# The Murnaghan–Nakayama rule and the terms of a $d^5$ shell

The Murnaghan–Nakayama rule gives each irreducible character of the permutation group $S_n$ as a signed count of the ways to take a diagram of $n$ boxes apart. Combined with the Pauli principle, these characters determine which total spins and orbital angular momenta $n$ electrons in one shell can have.

## 1. Conventions and premises

**Cycle types.** A permutation of $n$ particles splits into disjoint cycles. Their lengths, in round brackets, form its cycle type $\rho$. Exponents abbreviate repeats, so $(2,1^3)$ exchanges two particles and leaves three in place. Permutations of one type form a class. With $c_r$ cycles of length $r$, the class has

$$g_\rho=\frac{n!}{\prod_r r^{c_r}\,c_r!}\tag{1}$$

members, because rotating a cycle or reordering cycles of equal length leaves the permutation unchanged. The sign $\operatorname{sgn}\rho$ is the product of $(-1)^{r-1}$ over all cycles.

**Shapes.** A shape $\lambda=[\lambda_1,\lambda_2,\dots]$ is a list of non-increasing, non-negative integers with sum $n$, padded with zeros as needed. Its diagram has $\lambda_k$ boxes in row $k$, with rows aligned on the left and numbered from the top. The transpose $\lambda^T$ exchanges rows and columns.

**Characters.** Each shape labels an irreducible representation $R^\lambda$ of $S_n$. The character $\chi^\lambda(\rho)$ is the trace of the matrix that represents a permutation of type $\rho$. The empty shape $\varnothing$ has character 1.

**Border strips.** Let the diagram of $\mu$ lie inside that of $\lambda$. The remaining boxes, written $\lambda/\mu$, form a border strip if they are connected through shared edges and contain no $2\times2$ block. The number of rows that the strip occupies is $h$.

Three standard theorems serve as premises.

**Premise 1: Schur–Weyl duality.** Let the one-particle space $V$ be complex and of finite dimension $N$. The $n$-particle space decomposes as

$$V^{\otimes n}=\bigoplus_\lambda R^\lambda\otimes W^\lambda ,$$

summed over shapes with $n$ boxes and at most $N$ rows. Permutations act on $R^\lambda$. A unitary matrix $U$, applied to every particle, acts on $W^\lambda$, an irreducible representation of the unitary group.

**Premise 2: Weyl's character formula.** If $U$ has eigenvalues $x_1,\dots,x_N$, its trace on $W^\lambda$ is the polynomial

$$s_\lambda=\frac{a_{\lambda+\delta}}{a_\delta},\qquad a_\ell=\det\left[x_i^{\ell_j}\right],\qquad \delta=(N-1,\dots,1,0).\tag{2}$$

We call the exponents $\ell_j$ the occupied levels of the determinant $a_\ell$.

**Premise 3: orthogonality.** The characters of $S_n$ are real, and

$$\frac1{n!}\sum_\rho g_\rho\,\chi^\lambda(\rho)\,\chi^\mu(\rho)=\begin{cases}1,&\lambda=\mu,\\0,&\lambda\ne\mu.\end{cases}\tag{3}$$

## 2. Characters as expansion coefficients

Apply $U$ to every particle, follow it by a permutation of type $\rho$, and take the trace in two ways.

First use product states $|i_1\dots i_n\rangle$ built from eigenvectors of $U$. The action of $U$ multiplies such a state by $x_{i_1}\cdots x_{i_n}$. The permutation has diagonal element 1 if the labels are constant along each cycle, and 0 otherwise. A cycle of length $r$ therefore carries one free label, and summing over that label gives

$$p_r=x_1^r+\dots+x_N^r .$$

The whole trace is the product $p_\rho=p_{\rho_1}p_{\rho_2}\cdots$.

Next use Premise 1. The trace on each block $R^\lambda\otimes W^\lambda$ is the product of the traces on its factors, so

$$p_\rho=\sum_\lambda\chi^\lambda(\rho)\,s_\lambda .\tag{4}$$

Multiplying by $a_\delta$ and using (2) gives the Frobenius formula,

$$a_\delta\,p_\rho=\sum_\lambda\chi^\lambda(\rho)\,a_{\lambda+\delta}.\tag{5}$$

It holds for all $x_i$ on the unit circle and is therefore an identity between polynomials. In Sections 3 and 4 we take $N\ge n$, so that every shape with $n$ boxes appears.

The list $\ell=\lambda+\delta$ is strictly decreasing. The monomial $x_1^{\ell_1}\cdots x_N^{\ell_N}$ occurs in $a_\ell$ with coefficient 1 and in no other determinant of the sum. These determinants are thus linearly independent, and their coefficients may be compared.

## 3. The effect of one cycle

### Multiplication by $p_r$ raises one level

For any list of levels $b$, write the determinant as a sum over permutations $\sigma$ of the $N$ variables:

$$a_b=\sum_\sigma\operatorname{sgn}\sigma\prod_{k=1}^N x_{\sigma(k)}^{b_k}.$$

Since $p_r$ is symmetric, it equals $\sum_j x_{\sigma(j)}^r$ for each $\sigma$. Its $j$th term raises the exponent $b_j$ by $r$. Summing over $\sigma$ at fixed $j$ gives

$$p_r\,a_b=\sum_{j=1}^N a_{(b_1,\dots,\,b_j+r,\,\dots,b_N)}.\tag{6}$$

### Sorting the levels gives the sign

Take $b=\mu+\delta$, where $\mu$ has $n-r$ boxes, so that $b_k=\mu_k+N-k$. Consider term $j$ of (6).

If the level $b_j+r$ is already occupied, the determinant has two equal columns and vanishes. Otherwise, move the raised entry to the position $i\le j$ that restores decreasing order. This takes $j-i$ exchanges of neighbouring columns and gives the factor $(-1)^{j-i}$.

The sorted list has $\ell_i=b_j+r$ and $\ell_k=b_{k-1}$ for $i<k\le j$, with the other entries unchanged. It is strictly decreasing, so $\lambda=\ell-\delta$ is a shape. Subtracting $\delta$ gives

$$\lambda_i=\mu_j+r-(j-i),\qquad \lambda_k=\mu_{k-1}+1\quad(i<k\le j).\tag{7}$$

### The added boxes form a border strip

Each row from $i$ to $j$ gains at least one box, because $\ell_k>b_k$ there. The total gain is $r$, because the sum of the levels rose by $r$.

In row $k$ the new boxes fill columns $\mu_k+1$ to $\lambda_k$. The new boxes of rows $k-1$ and $k$ therefore share $\lambda_k-\mu_{k-1}$ columns when this number is positive, and none otherwise. Connection requires at least one shared column, and the absence of a $2\times2$ block allows at most one. The border-strip condition is thus $\lambda_k-\mu_{k-1}=1$, which is the second relation in (7).

Conversely, take any border strip of $r$ boxes added to $\mu$. Being connected, it occupies consecutive rows $i$ to $j$ and obeys that second relation. Adding up its rows gives

$$r=\sum_{k=i}^j(\lambda_k-\mu_k)=\lambda_i-\mu_j+(j-i),$$

which is the first relation. The strip therefore arises from the term of (6) whose index $j$ is its bottom row.

Non-vanishing terms and border strips correspond one to one, with $h=j-i+1$. Hence

$$p_r\,a_{\mu+\delta}=\sum_\lambda(-1)^{h-1}a_{\lambda+\delta},\tag{8}$$

summed over the shapes $\lambda$ for which $\lambda/\mu$ is a border strip of $r$ boxes.

## 4. The rule

Let $\rho$ contain a cycle of length $r$, and let $\rho'$ be the type left when that cycle is deleted. Then $p_\rho=p_r\,p_{\rho'}$. Apply (5) to $\rho'$ with the same $N$ variables, multiply by $p_r$, and use (8):

$$a_\delta\,p_\rho=\sum_\mu\chi^\mu(\rho')\,p_r\,a_{\mu+\delta}=\sum_\mu\sum_\lambda(-1)^{h-1}\chi^\mu(\rho')\,a_{\lambda+\delta}.$$

Comparing the coefficient of $a_{\lambda+\delta}$ with that in (5) yields the **Murnaghan–Nakayama rule**:

$$\boxed{\chi^\lambda(\rho)=\sum_\mu(-1)^{h(\lambda/\mu)-1}\,\chi^\mu(\rho')}\tag{9}$$

The sum runs over all shapes $\mu$ obtained from $\lambda$ by removing a border strip of $r$ boxes, and an empty sum is zero. The rule holds for every $n\ge1$, every shape and every cycle type. Repeating it reduces any character to that of the empty shape. The cycles may be removed in any order, since the factors $p_r$ commute.

Reversing the move of Section 3 gives a procedure for finding the strips. Lower one entry of $\lambda+\delta$ by $r$ to an empty, non-negative level, and attach a factor $-1$ for each occupied level passed.

## 5. Three consequences

**Dimensions.** The identity has type $(1^n)$, and its character is the dimension $f^\lambda$ of $R^\lambda$. A one-box strip has $h=1$, so $f^\lambda$ is the sum of $f^\mu$ over all ways to remove one corner box.

**The $n$-cycle.** For $\rho=(n)$, the whole diagram must be a border strip. If $\lambda_2\ge2$, it contains a $2\times2$ block and the sum is empty. Otherwise it is a hook $[n-k,1^k]$, which is a border strip with $k+1$ rows. Therefore

$$\chi^\lambda\big((n)\big)=\begin{cases}(-1)^k,&\lambda=[n-k,1^k],\quad 0\le k\le n-1,\\0,&\text{all other shapes.}\end{cases}\tag{10}$$

**Transposition.** Adjacent rows of a strip share one column, so a strip with $r$ boxes and $h$ rows has $r-h+1$ columns. Transposing it changes its sign from $(-1)^{h-1}$ to $(-1)^{r-h}$, a factor of $(-1)^{r-1}$. Collecting this factor for every cycle gives

$$\chi^{\lambda^T}(\rho)=\operatorname{sgn}\rho\;\chi^\lambda(\rho).\tag{11}$$

## 6. From characters to electron states

Apply Premise 1 separately to the orbital and spin spaces, with shapes $\lambda$ and $\mu$. The Pauli principle requires the total state to transform with the sign of the permutation. The number of times this representation occurs in $R^\lambda\otimes R^\mu$ is

$$\frac1{n!}\sum_\rho g_\rho\operatorname{sgn}\rho\;\chi^\lambda(\rho)\,\chi^\mu(\rho).$$

By (11) and (3), this is 1 for $\mu=\lambda^T$ and 0 otherwise. Each allowed orbital space $W^\lambda$ is thus paired once with the spin space of the transposed shape.

For spin, $N=2$ and $\mu=[\mu_1,\mu_2]$. A rotation by $\theta$ has eigenvalues $y$ and $1/y$, with $y=e^{\mathrm i\theta/2}$. Setting $2S=\mu_1-\mu_2$, formula (2) becomes

$$s_\mu=\frac{y^{2S+1}-y^{-2S-1}}{y-y^{-1}}=y^{2S}+y^{2S-2}+\dots+y^{-2S},$$

which is the character of total spin $S$.

For the orbital part, multiply (4) by $g_\rho\chi^\lambda(\rho)/n!$ and sum over classes. Orthogonality isolates one shape:

$$s_\lambda=\frac1{n!}\sum_\rho g_\rho\,\chi^\lambda(\rho)\,p_\rho .\tag{12}$$

Let $U$ be a rotation by $\theta$ about the quantisation axis, and put $z=e^{\mathrm i\theta}$. Then $s_\lambda=\sum_M K_M z^M$, where $K_M$ counts the orbital states with angular momentum projection $M$. A multiplet $L$ supplies one state for each $M$ from $-L$ to $L$, so the number of multiplets with a given $L$ is

$$\nu_L=K_L-K_{L+1}.\tag{13}$$

## 7. Numerical illustration: a $d^5$ impurity

Take a model impurity in a semiconductor with 5 electrons in one $d$ shell of 5 orbitals. Its Hamiltonian is assumed to be spin-independent and rotationally invariant. The states then group into terms $^{2S+1}L$, each containing $(2S+1)(2L+1)$ states.

The spin shapes $[5]$, $[4,1]$ and $[3,2]$ have $S=5/2$, $3/2$ and $1/2$: a sextet, a quartet and a doublet. Their orbital partners are $[1^5]$, $[2,1^3]$ and $[2^2,1]$.

### Removing strips

The shape $[2^2,1]$ has levels $(6,5,3,1,0)$. For $r=3$, the moves $6\to3$ and $3\to0$ are blocked. The move $5\to2$ passes one occupied level and leaves $(6,3,2,1,0)$, which is the shape $[2]$. Thus

$$\chi^{[2^2,1]}(3,2)=-\chi^{[2]}(2)=-1 .$$

The same procedure gives all the signed remainders:

| Shape | $r=1$ | $r=2$ | $r=3$ | $r=4$ | $r=5$ |
|---|---|---|---|---|---|
| $[1^5]$ | $+[1^4]$ | $-[1^3]$ | $+[1^2]$ | $-[1]$ | $+\varnothing$ |
| $[2,1^3]$ | $+[2,1^2]+[1^4]$ | $-[2,1]$ | $+[2]$ | none | $-\varnothing$ |
| $[2^2,1]$ | $+[2^2]+[2,1^2]$ | $-[1^3]$ | $-[2]$ | $+[1]$ | none |

By (9), a single row has character 1 and a single column has character $\operatorname{sgn}\rho$. The shape $[2,1]$ has no two-box strip, so $\chi^{[2,1]}(2,1)=0$. Removing corners gives $f^{[2,1]}=f^{[2^2]}=2$ and $f^{[2,1^2]}=3$.

These values complete the characters below, whose last column agrees with (10). The final two rows use the $d$-shell sums $p_r=z^{2r}+z^r+1+z^{-r}+z^{-2r}$.

| $\rho$ | $(1^5)$ | $(2,1^3)$ | $(2^2,1)$ | $(3,1^2)$ | $(3,2)$ | $(4,1)$ | $(5)$ |
|---|---|---|---|---|---|---|---|
| $g_\rho$ | 1 | 10 | 15 | 20 | 20 | 30 | 24 |
| $\chi^{[1^5]}$ | 1 | -1 | 1 | 1 | -1 | -1 | 1 |
| $\chi^{[2,1^3]}$ | 4 | -2 | 0 | 1 | 1 | 0 | -1 |
| $\chi^{[2^2,1]}$ | 5 | -1 | 1 | -1 | -1 | 1 | 0 |
| $p_\rho$ at $z=1$ | 3125 | 625 | 125 | 125 | 25 | 25 | 5 |
| $z^0$ coefficient of $p_\rho$ | 381 | 61 | 13 | 9 | 1 | 1 | 1 |

### Counting the terms

At $z=1$, equation (12) gives the orbital dimensions: 1 for the sextet, 24 for the quartets and 75 for the doublets.

Inserting the last table row in (12) gives the doublet count $K_0$ = 1320/120 = 11. The other powers of $z$ are treated in the same way, and $K_M$ vanishes for $M>6$. Equation (13) then gives the multiplicities.

| $M$ or $L$ | 0 (S) | 1 (P) | 2 (D) | 3 (F) | 4 (G) | 5 (H) | 6 (I) |
|---|---|---|---|---|---|---|---|
| Sextet $K_M$ | 1 | 0 | 0 | 0 | 0 | 0 | 0 |
| Quartet $K_M$ | 4 | 4 | 3 | 2 | 1 | 0 | 0 |
| Doublet $K_M$ | 11 | 10 | 9 | 6 | 4 | 2 | 1 |
| Quartet $\nu_L$ | 0 | 1 | 1 | 1 | 1 | 0 | 0 |
| Doublet $\nu_L$ | 1 | 1 | 3 | 2 | 2 | 1 | 1 |

The terms of the model impurity are therefore:

- **Sextet:** $^6\mathrm S$.
- **Quartets:** $^4\mathrm P$, $^4\mathrm D$, $^4\mathrm F$, $^4\mathrm G$.
- **Doublets:** $^2\mathrm S$, $^2\mathrm P$, $^2\mathrm D$ (three times), $^2\mathrm F$ (twice), $^2\mathrm G$ (twice), $^2\mathrm H$, $^2\mathrm I$.

These 16 terms contain 6 × 1 + 4 × 24 + 2 × 75 = 252 states. This equals $\binom{10}{5}$, the number of ways to place five electrons in ten spin orbitals.

The orbital counts $K_M$ of the $d^5$ shell, drawn with unit width around each integer $M$, form symmetric staircases that grow taller and wider as the spin decreases. By (13), the drop from $M=L$ to $M=L+1$ is the number of terms with that $L$, and the largest drop marks the 3 terms $^2\mathrm D$. The areas under the staircases are the orbital dimensions: 1 for the sextet, 24 for the quartets and 75 for the doublets.

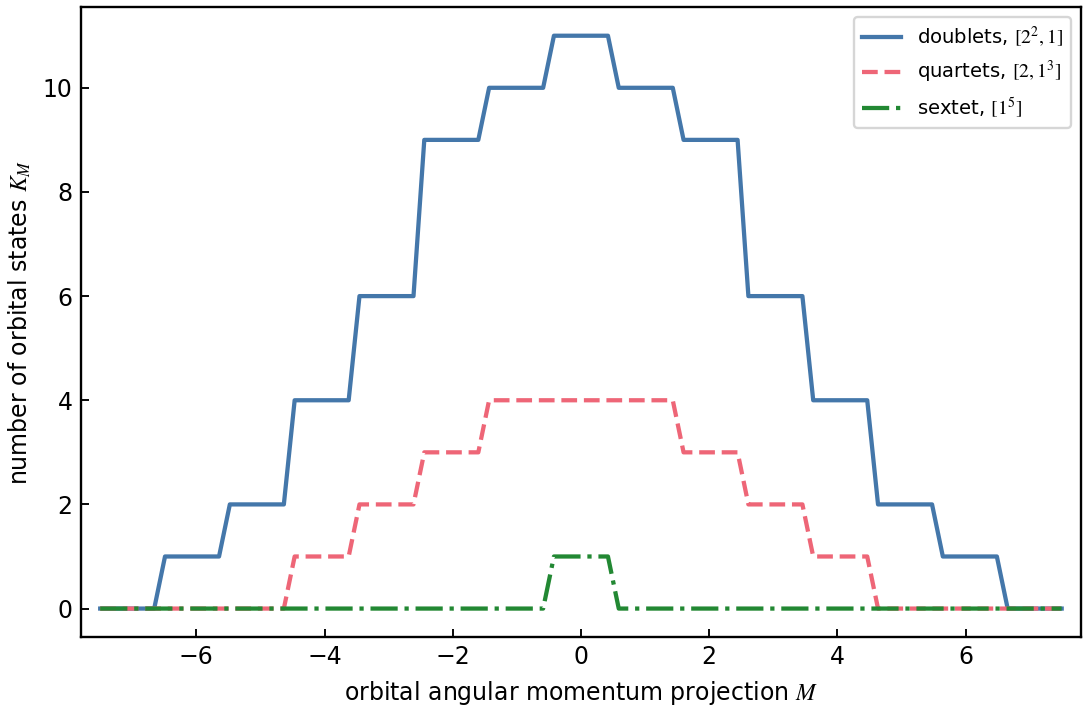

